# Appendix A. Hybrid Monte Carlo with a shadow Hamiltonian, and reweighting

## A.1 Premises and conventions

A classical system has coordinates $q$, momenta $p$, a constant, symmetric, positive definite mass matrix $M$, and the Hamiltonian

$$H(z)=K(p)+U(q),\qquad K=\tfrac12\,p^{T}M^{-1}p,\qquad z=(q,p).$$

The gradient of $U$ is written $U'$ and its Hessian $U''$. The inverse temperature is $\beta=1/k_BT$, and the Poisson bracket is $\{A,B\}=\partial_qA\cdot\partial_pB-\partial_pA\cdot\partial_qB$. One velocity Verlet step of length $h=\Delta t$ is the map $\Phi_h:(q,p)\mapsto(q_1,p_1)$ made of a half kick, a drift and a second half kick:

$$p_{1/2}=p-\tfrac h2U'(q),\qquad q_1=q+hM^{-1}p_{1/2},\qquad p_1=p_{1/2}-\tfrac h2U'(q_1). \tag{A.1}$$

A trajectory consists of $L$ steps. Its duration $\tau=Lh$ is held fixed in all expansions in $h$. The results rest on three premises.

1. The potential is smooth, and the expansions in $h$ have coefficients and remainders with finite moments, so that they can be averaged term by term.
2. The Boltzmann factors introduced below are normalisable, the weights have finite variance, and the Markov chain is ergodic. Averages refer to its stationary state.
3. The system consists of $N$ identical molecules that do not interact. This premise enters from Section A.4 onward.

## A.2 The shadow Hamiltonian

For a phase-space function $A$, define the operator $D_Af=\{f,A\}$. The flow generated by $A$ over a time $t$ turns a function $f$ into $e^{tD_A}f$. The drift is the flow of $K$ and the kick is the flow of $U$. Since the sequence (A.1) reads the same in both directions,

$$f\circ\Phi_h=e^{hD_U/2}\,e^{hD_K}\,e^{hD_U/2}f .$$

The symmetric Baker–Campbell–Hausdorff formula, taken as a formal series, states that

$$\ln\!\left(e^{X/2}e^{Y}e^{X/2}\right)=X+Y+\tfrac1{12}[Y,[Y,X]]-\tfrac1{24}[X,[X,Y]]+\dots \tag{A.2}$$

Changing the signs of $X$ and $Y$ inverts the product and therefore changes the sign of its logarithm. Terms of even degree are thus absent, and the next terms are nested commutators of degree five.

The Jacobi identity gives $[D_A,D_B]=-D_{\{A,B\}}$. In a double commutator the two signs cancel, so $[D_A,[D_A,D_B]]=D_{\{A,\{A,B\}\}}$. With $X=hD_U$ and $Y=hD_K$, the series (A.2) therefore equals $hD_{\tilde H}$, where

$$\tilde H=H+h^2G_2+h^4G_4+O(h^6),\qquad G_2=\tfrac1{12}\{K,\{K,U\}\}-\tfrac1{24}\{U,\{U,K\}\}. \tag{A.3}$$

The function $G_4$ is a combination of fourfold brackets of $K$ and $U$ and does not depend on $h$. From $\{U,K\}=-\{K,U\}=U'^{T}M^{-1}p$, one further bracket gives

$$\{K,\{K,U\}\}=p^{T}M^{-1}U''M^{-1}p,\qquad \{U,\{U,K\}\}=U'^{T}M^{-1}U'.$$

Truncating (A.3) after $G_2$ defines the fourth-order shadow Hamiltonian

$$\boxed{H_4=H+h^2\left[\tfrac1{12}\,p^{T}M^{-1}U''M^{-1}p-\tfrac1{24}\,U'^{T}M^{-1}U'\right]} \tag{A.4}$$

To find how well it is conserved, truncate (A.3) after $G_4$ instead. The flow of that truncated Hamiltonian conserves it and agrees with $\Phi_h$ up to $O(h^7)$ in one step. Over $\tau/h$ steps, $H+h^2G_2+h^4G_4$ consequently changes by $O(h^6)$. Write $H_2\equiv H$, and let $\Delta$ denote the change between the ends of a trajectory. Moving the higher terms to the right-hand side gives

$$\Delta H_k=-h^k\,\Delta G_k+O(h^{k+2}),\qquad k=2,4. \tag{A.5}$$

The same trajectory thus conserves $H$ up to $O(h^2)$ and $H_4$ up to $O(h^4)$.

Premise 2 restricts the potentials for which $H_4$ can be sampled. For $U\propto q^4$ on the whole line, for example, (A.4) contains a negative term proportional to $q^6$, and $e^{-\beta H_4}$ is not normalisable at any $h>0$.

## A.3 The Markov chain

Let $\pi_k\propto e^{-\beta H_k}$, with averages $\langle\cdot\rangle_k$ and variances $\operatorname{Var}_k$. Ordinary hybrid Monte Carlo (HMC) samples the canonical density $\pi_2$, and shadow HMC samples $\pi_4$. One cycle of either method has two moves.

**Momentum move.** The momenta are drawn afresh from their conditional distribution at fixed $q$, which leaves $\pi_k$ invariant. For $k=2$ this is the Maxwell distribution, with covariance $M/\beta$. Since (A.4) is also quadratic in $p$, the conditional distribution for $k=4$ is a centred Gaussian with covariance

$$\langle pp^{T}\rangle_{q}=\frac1\beta\left[M^{-1}+\frac{h^2}{6}M^{-1}U''(q)M^{-1}\right]^{-1}. \tag{A.6}$$

The bracket is taken to be positive definite, in keeping with premise 2. It differs from $M^{-1}$ wherever $U''\neq0$, so a Maxwell draw would not preserve $\pi_4$.

**Trajectory move.** Let $\mathcal F$ reverse the momenta, and propose the state $\Psi z$ with $\Psi=\mathcal F\circ\Phi_h^L$. Each kick and each drift is a shear with unit Jacobian, so $\Psi$ preserves phase-space volume. Conjugation with $\mathcal F$ inverts each kick and each drift. The symmetric order in (A.1) then gives $\mathcal F\circ\Phi_h\circ\mathcal F=\Phi_h^{-1}$, and hence $\Psi\circ\Psi$ is the identity. The proposal is accepted with probability

$$\min\left(1,e^{-\delta}\right),\qquad \delta(z)=\beta\left[H_k(\Psi z)-H_k(z)\right], \tag{A.7}$$

and $z$ is retained otherwise. Both Hamiltonians are even in $p$, so $\delta=\beta\Delta H_k$. The probability flux from $z$ to $\Psi z$ is

$$\pi_k(z)\min\left(1,e^{-\delta}\right)=\min\left[\pi_k(z),\pi_k(\Psi z)\right].$$

This expression is unchanged when $z$ and $\Psi z$ are exchanged, and the two volume elements are equal. The move therefore obeys detailed balance with respect to $\pi_k$.

## A.4 Mean error, acceptance and step size

In the average of a function $f(\delta)$, change the integration variable from $z$ to $\Psi z$. The Jacobian is one, $\delta(\Psi z)=-\delta(z)$, and $\pi_k(\Psi z)=\pi_k(z)e^{-\delta(z)}$. Therefore

$$\langle f(\delta)\rangle_k=\left\langle f(-\delta)\,e^{-\delta}\right\rangle_k. \tag{A.8}$$

By premise 3, the Hamiltonians and their correction terms are sums over molecules, $G_k=\sum_i g_k(z_i)$, and both $\pi_k$ and $\Psi$ factorise. Hence $\delta=\sum_i\delta_i$ is a sum of independent, identically distributed terms, each of which satisfies (A.8) by itself.

The choice $f(\delta_i)=\delta_i$ gives $\langle\delta_i\rangle_k=-\langle\delta_ie^{-\delta_i}\rangle_k$. Add $\langle\delta_i\rangle_k$ to both sides and expand the exponential, using $\delta_i=O(h^k)$ from (A.5):

$$2\langle\delta_i\rangle_k=\left\langle\delta_i\left(1-e^{-\delta_i}\right)\right\rangle_k=\langle\delta_i^2\rangle_k+O(h^{3k}). \tag{A.9}$$

The mean error is thus of order $h^{2k}$, although the error of an individual trajectory is of order $h^k$.

At fixed $\tau$, the Verlet trajectory differs from the flow of $H$ by $O(h^2)$, and $\pi_4$ differs from $\pi_2$ for one molecule by $O(h^2)$. Inserting (A.5) therefore gives $\langle\delta_i^2\rangle_k=c_kh^{2k}[1+O(h^2)]$, with

$$c_k=\beta^2\left\langle\left[g_k(z_i(\tau))-g_k(z_i(0))\right]^2\right\rangle_2. \tag{A.10}$$

Here $z_i(t)$ follows the flow of $H$, so $c_k$ depends on neither $h$ nor $N$. We take $\tau$ such that $c_k>0$. Means and variances of independent terms add, and $\langle\delta_i\rangle_k^2=O(h^{4k})$ does not contribute to the variance at leading order. Up to relative corrections $O(h^2)$,

$$\mu_k\equiv\langle\delta\rangle_k=\tfrac12Nc_kh^{2k},\qquad \operatorname{Var}_k\delta=2\mu_k. \tag{A.11}$$

The mean acceptance is the probability that $\delta<0$ plus the average of $e^{-\delta}$ over the region $\delta>0$. Equation (A.8), with $f$ the indicator function of negative arguments, shows that these two contributions are equal. In the limit $N\to\infty$ at fixed $Nh^{2k}$, the central limit theorem makes $\delta$ Gaussian with mean $\mu_k$ and variance $2\mu_k$. Then

$$P_k=2\int_{-\infty}^{0}\frac{e^{-(\delta-\mu_k)^2/4\mu_k}}{\sqrt{4\pi\mu_k}}\,d\delta=\operatorname{erfc}\!\left(\tfrac12\sqrt{\mu_k}\right). \tag{A.12}$$

A prescribed acceptance fixes $\mu_k$, and (A.11) then fixes the step as $h=(2\mu_k/Nc_k)^{1/2k}$. For the two tests,

$$\boxed{\mu_2\propto Nh^4,\quad h\propto N^{-1/4};\qquad\qquad \mu_4\propto Nh^8,\quad h\propto N^{-1/8}} \tag{A.13}$$

A trajectory takes $\tau/h$ force evaluations, each with a cost proportional to $N$. The evaluation of (A.4) and the draw (A.6) separate into molecular blocks and also have a cost proportional to $N$. At fixed acceptance, the work per cycle therefore grows as $N^{5/4}$ for the test on $H$ and as $N^{9/8}$ for the test on $H_4$.

## A.5 Reweighting to the canonical ensemble

The shadow chain samples $\pi_4$, whereas canonical averages refer to $\pi_2$. Write $e^{-\beta H}=w\,e^{-\beta H_4}$ in the numerator and the denominator of the canonical average of an observable $O$. This gives

$$\boxed{\langle O\rangle_2=\frac{\langle Ow\rangle_4}{\langle w\rangle_4},\qquad w=e^{-\beta(H-H_4)}=e^{\beta h^2G_2}} \tag{A.14}$$

No expansion in $h$ enters this identity. The logarithm of the weight is a sum of $N$ independent terms $\ln w_i=\beta h^2g_2(z_i)$, so its variance is

$$\boxed{\sigma_w^2\equiv\operatorname{Var}_4(\ln w)=Nc_wh^4\left[1+O(h^2)\right],\qquad c_w=\beta^2\operatorname{Var}_2\,g_2} \tag{A.15}$$

To find the statistical cost of the weights, take $n$ independent samples from $\pi_4$ and form the estimator $\hat O=\sum_sO_sw_s/\sum_sw_s$. Its error is $\sum_sw_s(O_s-\langle O\rangle_2)/\sum_sw_s$. The terms of the numerator have zero mean by (A.14), and for large $n$ the denominator can be replaced by $n\langle w\rangle_4$. The asymptotic variance is therefore

$$\operatorname{Var}\hat O=\frac{\left\langle w^2\left(O-\langle O\rangle_2\right)^2\right\rangle_4}{n\,\langle w\rangle_4^2}.$$

Let $O$ be a property of one molecule. Each of the other $N-1$ molecules contributes a factor $\langle w_i^2\rangle_4/\langle w_i\rangle_4^2$, and the molecule itself contributes $\operatorname{Var}_2O$ up to a relative correction $O(h^2)$. Hence

$$\operatorname{Var}\hat O=\frac{\operatorname{Var}_2O}{n\rho}\left[1+O(h^2)\right],\qquad \rho\equiv\frac{\langle w\rangle_4^2}{\langle w^2\rangle_4}. \tag{A.16}$$

For a property of one molecule, and up to a relative correction $O(h^2)$, the $n$ weighted samples are thus worth $n\rho$ canonical ones. The ratio $\rho$ is called the effective sample fraction. The cumulant expansion for one molecule reads

$$\ln\langle w_i^t\rangle_4=t\langle\ln w_i\rangle_4+\tfrac12t^2\operatorname{Var}_4(\ln w_i)+O(h^6).$$

In the combination $2\ln\langle w_i\rangle_4-\ln\langle w_i^2\rangle_4$ the means cancel and the variance enters with coefficient $1-2=-1$. Summing over molecules gives

$$\ln\rho=-\sigma_w^2+O(Nh^6). \tag{A.17}$$

Two consequences follow for large $N$. If the step follows the rule $h\propto N^{-1/8}$, the acceptance stays fixed, but $\sigma_w^2$ grows as $N^{1/2}$ and $\rho$ decays exponentially in $N^{1/2}$. If instead $\rho$ is held fixed, the step must follow $h\propto N^{-1/4}$. In that case $\mu_4\propto1/N$ and the acceptance tends to one, while the work per cycle grows as $N^{5/4}$. The exponent $9/8$ therefore applies to sampling $\pi_4$, and canonical averages at fixed $\rho$ have the same exponent as ordinary HMC.

The agreement of the exponents has its origin in the function $g_2$, which governs both the weights and the rejections of ordinary HMC. Let $C(\tau)$ be the normalised canonical autocorrelation function of $g_2$. The flow of $H$ preserves $\pi_2$, so expanding the square in (A.10) gives $c_2=2c_w[1-C(\tau)]$. At leading order in $h$,

$$\mu_2=\sigma_w^2\left[1-C(\tau)\right]. \tag{A.18}$$

Since $|C|\le1$, the log-variance of the weights is at this order at least half the mean error of ordinary HMC with the same step.

## A.6 Harmonic modes in closed form

For a quadratic potential, the transformation to mass-weighted normal coordinates separates both $H$ and the linear map (A.1) into independent modes. Consider one mode with energy $\tfrac12(p^2+\omega^2q^2)$. Define $x=\omega h$, with $0<x<2$, and the scaled variables $Q=\sqrt\beta\,\omega q$ and $P=\sqrt\beta\,p$. Equation (A.4) becomes

$$\beta H_4=\tfrac12\left(aQ^2+bP^2\right),\qquad a=1-\frac{x^2}{12},\qquad b=1+\frac{x^2}{6}. \tag{A.19}$$

Multiplying the three shears of (A.1) gives the one-step matrix acting on $(Q,P)^T$:

$$S=\begin{pmatrix}1-x^2/2&x\\-x\kappa^2&1-x^2/2\end{pmatrix},\qquad \kappa^2=1-\frac{x^2}{4}.$$

Put $\theta=2\arcsin(x/2)$, so that $\cos\theta=1-x^2/2$ and $\sin\theta=x\kappa$. In the variables $(\kappa Q,P)$ the matrix $S$ is a rotation by $\theta$, and $L$ steps are a rotation by $L\theta$. Under $\pi_4$ the vector $\xi=(\sqrt a\,Q,\sqrt b\,P)^T$ has independent standard normal components. The trajectory maps it to $R\xi$, where

$$R=\begin{pmatrix}\cos L\theta&r^{-1}\sin L\theta\\-r\sin L\theta&\cos L\theta\end{pmatrix},\qquad r^2=\frac{\kappa^2b}{a}.$$

The error of the mode is $\tfrac12\xi^T(R^TR-1)\xi$. For a symmetric matrix $A$, the form $\xi^TA\xi$ has mean $\operatorname{tr}A$ and variance $2\operatorname{tr}A^2$. The mean error per mode is thus

$$\epsilon=\tfrac12\left(\operatorname{tr}R^TR-2\right)=\frac{(r^2-1)^2}{2r^2}\sin^2L\theta.$$

Because $\det R=1$, the eigenvalues of $R^TR$ have product $1$ and sum $2+2\epsilon$. The variance of the error is then $2\epsilon(1+\epsilon)$, in agreement with (A.11) at leading order.

For the test on $H$, replace $a$ and $b$ by $1$, which gives $r^2-1=-x^2/4$. For the test on $H_4$, the terms in $x^2$ cancel in $\kappa^2b-a=-x^4/24$, which gives $r^2-1=-x^4/(24a)$. The two mean errors are

$$\epsilon_2=\frac{x^4\sin^2L\theta}{32\,\kappa^2},\qquad \epsilon_4=\frac{x^8\sin^2L\theta}{1152\,ab\,\kappa^2}. \tag{A.20}$$

As $h\to0$, the phase $L\theta$ tends to $\omega\tau$, and these expressions reproduce the powers $h^4$ and $h^8$ of (A.13).

The log-weight of the mode is $x^2P^2/12-x^2Q^2/24$. Under $\pi_4$, the quantities $P^2$ and $Q^2$ are independent, with variances $2/b^2$ and $2/a^2$. The log-variance per mode is therefore

$$v=\frac{x^4}{72\,b^2}+\frac{x^4}{288\,a^2}=\frac{5x^4}{288}+O(x^6). \tag{A.21}$$

Gaussian integration gives $\langle w\rangle_4=\sqrt{ab}$ and $\langle w^2\rangle_4=\sqrt{ab/[(2-a)(2-b)]}$ for the mode. The integrals converge because $a$, $b$, $2-a$ and $2-b$ are all positive for $x<2$. The effective sample fraction per mode is

$$\rho_{\rm mode}=\sqrt{ab(2-a)(2-b)}=\sqrt{\left(1-\frac{x^4}{144}\right)\left(1-\frac{x^4}{36}\right)}. \tag{A.22}$$

Its logarithm is $-5x^4/288$ at leading order, as (A.17) requires.

## A.7 Numerical illustration: a box of flexible water molecules

Take a periodic box of $N$ = 1000 flexible water molecules, modelled as a dilute process gas without intermolecular forces. Each molecule has one bending and two stretching modes. They are harmonic, with assumed wavenumbers $\tilde\nu_j$ of 1600, 3700 and 3800 cm⁻¹ and angular frequencies $\omega_j=2\pi c\tilde\nu_j$, where $c$ is the speed of light. Rotation is left out of the model. Free translation conserves its kinetic energy under (A.1) and adds nothing to $G_2$, so it affects neither the test nor the weights. The trajectory duration is assumed to be $\tau$ = 100 fs. All values below are properties of this model.

Summing over the three modes of each molecule gives

$$\mu_k=N\sum_{j=1}^3\epsilon_k(x_j),\qquad \sigma_w^2=N\sum_{j=1}^3v(x_j),\qquad \ln\rho=N\sum_{j=1}^3\ln\rho_{\rm mode}(x_j).$$

The temperature has dropped out of (A.20)–(A.22). At the step $h$ = 1 fs, the reduced frequencies $x_j$ are 0.301, 0.697 and 0.716, all within the range $x<2$. The table lists the results for this step and for half of it, at the same $\tau$. The acceptances are evaluated with the large-$N$ form (A.12).

| Quantity | $h$ = 1 fs | $h$ = 0.5 fs |
|---|---|---|
| Steps per trajectory, $L$ | 100 | 200 |
| Mean error $\mu_2$, test on $H$ | 12.9 | 0.367 |
| Acceptance $P_2$ | 0.011 | 0.67 |
| Mean error $\mu_4$, test on $H_4$ | 0.0842 | 1.45 × 10⁻⁴ |
| Acceptance $P_4$ | 0.837 | 0.993 |
| Log-variance of the weights, $\sigma_w^2$ | 7.92 | 0.535 |
| Effective sample fraction $\rho$ | 1.5 × 10⁻⁴ | 0.58 |

At 1 fs, testing on $H_4$ instead of $H$ raises the acceptance from 0.011 to 0.84. The sampled distribution is then not the canonical one. By (A.19), $\langle P^2\rangle_4=1/b$ and $\langle Q^2\rangle_4=1/a$, whereas both canonical values are $1$. Without weights, the mean kinetic energy of the highest mode is too low by 7.9 % and its mean potential energy is too high by 4.5 %. The weights (A.14) remove this bias, at an effective sample fraction of $\rho$ = 1.5 × 10⁻⁴.

Halving the step lowers $\sigma_w^2$ by a factor of 14.8, compared with $2^4$ from the leading term of (A.15). Solving $\rho=1/2$ with (A.22) gives $h$ = 0.53 fs. In this model the shadow test accepts more than half of the proposals at 1 fs, while an effective sample fraction of one half requires the shorter step of 0.53 fs.

Compared with the acceptance $P_2$ of ordinary HMC, the shadow acceptance $P_4$ stays high up to much longer steps, but the effective sample fraction $\rho$ does not. The figure shows all three against $h$ for $N$ = 1000 and $\tau$ = 100 fs, with $L=\tau/h$ treated as continuous. The fraction $\rho$ falls over about the same range of steps as $P_2$, since the same function $g_2$ governs both, and it is already close to zero where $P_4$ is still 0.84.

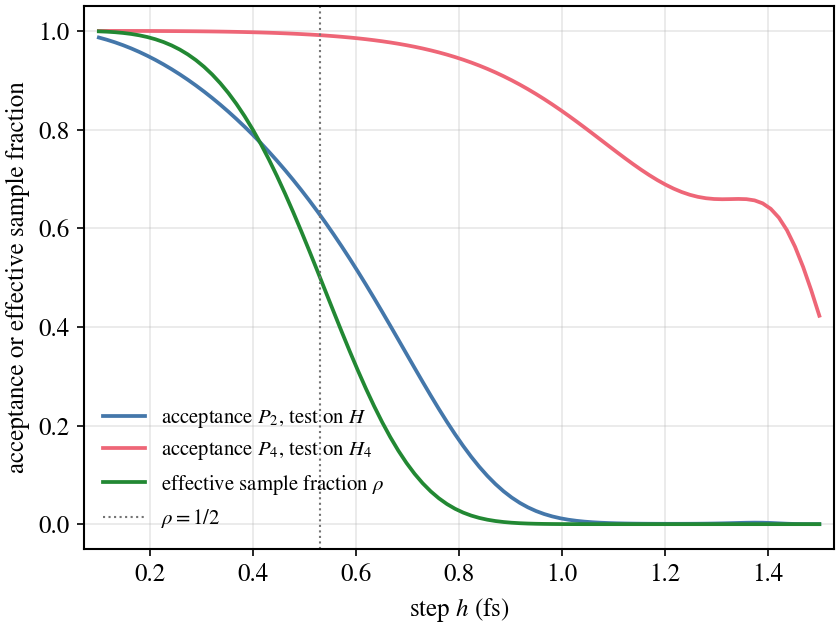

